# How fast may an added vibration be?

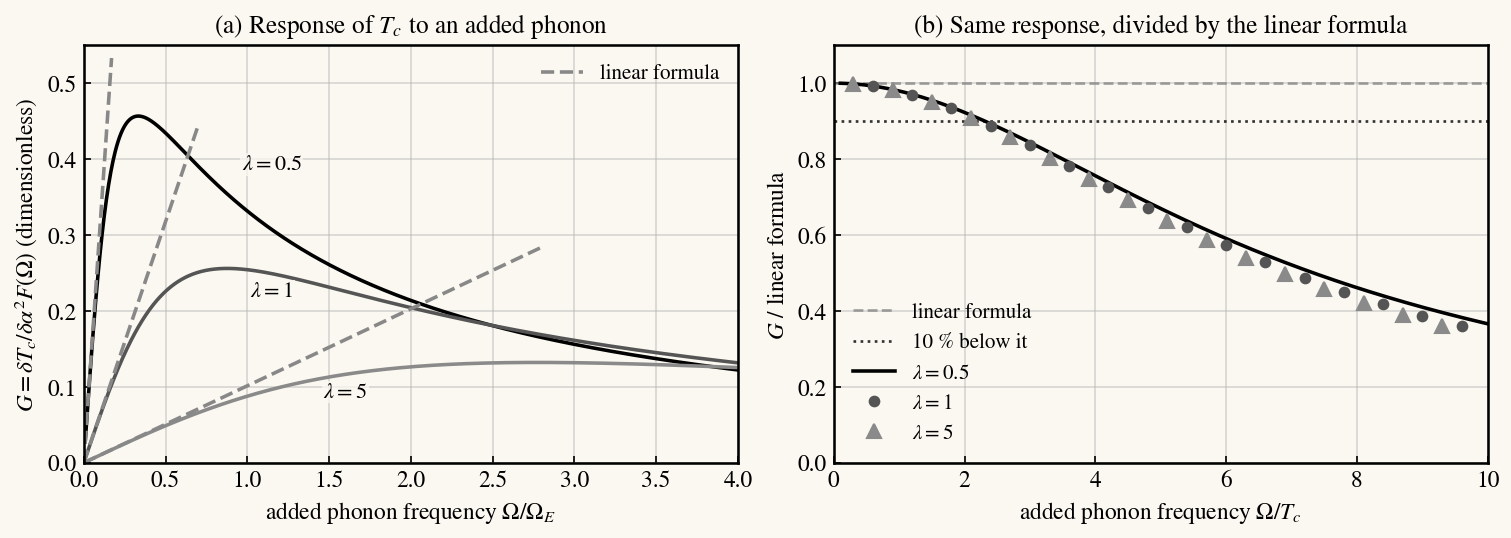

**The need.** You want to predict how a superconductor's transition temperature $T_c$ shifts when a weak extra lattice vibration (a phonon) of frequency $\Omega$ is added. The full calculation gives the response $G$: the shift in $T_c$ per unit of added electron–phonon coupling spectrum. A shortcut says that $G$ is proportional to $\Omega$. Choose one upper frequency limit for the shortcut, valid for all three model materials, so that the true $G$ is never more than 10 % below the prediction.

The materials are solutions of Eliashberg theory, each with a single original phonon frequency $\Omega_E$, an overall coupling strength $\lambda$, and no Coulomb repulsion between electrons. Frequencies and temperatures are both expressed as energies, so $\Omega/T_c$ is a pure number.

## Making the choice

In panel (a), the solid curves leave their dashed lines at very different places. Panel (b) measures frequency in units of $T_c$ instead, and the three materials nearly fall together. Follow them down to the dotted line. Whichever set meets it first fixes the limit for all.

**Choice: $\Omega \le 2\,T_c$.** At this limit the lowest ratio is about 0.92, against the required 0.90. In frequency, about a tenth is left in reserve.

The theory supports this choice. The electrons respond to the added phonon through a series of thermal frequencies, $2\pi T_c$, $4\pi T_c$ and so on. The lowest one makes the response bend away from the straight line soonest. If it acted alone, the ratio in panel (b) would be

$$\frac{1}{1+(\Omega/2\pi T_c)^2}\approx\frac{1}{1+0.101}\approx0.91 \quad\text{at } \Omega=2T_c.$$

The higher frequencies bend the response less, and without Coulomb repulsion they all contribute with the same sign. They can therefore only raise the ratio, so the limit also holds for other couplings and phonon spectra in this model.

## Using it on a material

To return to panel (a), multiply the limit by $T_c/\Omega_E$:

| $\lambda$ | $T_c/\Omega_E$ | highest allowed $\Omega/\Omega_E$ |
|---|---|---|
| 0.5 | 0.039 | 0.08 |
| 1 | 0.115 | 0.23 |
| 5 | 0.380 | 0.76 |

Now test a phonon at $\Omega=0.5\,\Omega_E$. Only $\lambda=5$ allows it, and there the dashed and solid lines still run close together. For $\lambda=1$, the dashed line at the same frequency promises about 0.32, while the solid curve gives about 0.23: the shortcut overestimates the shift by some 40 %.

So the same added phonon can be slow for one material and fast for another. What decides is its frequency compared with $T_c$, and the shortcut earns its place up to twice that value.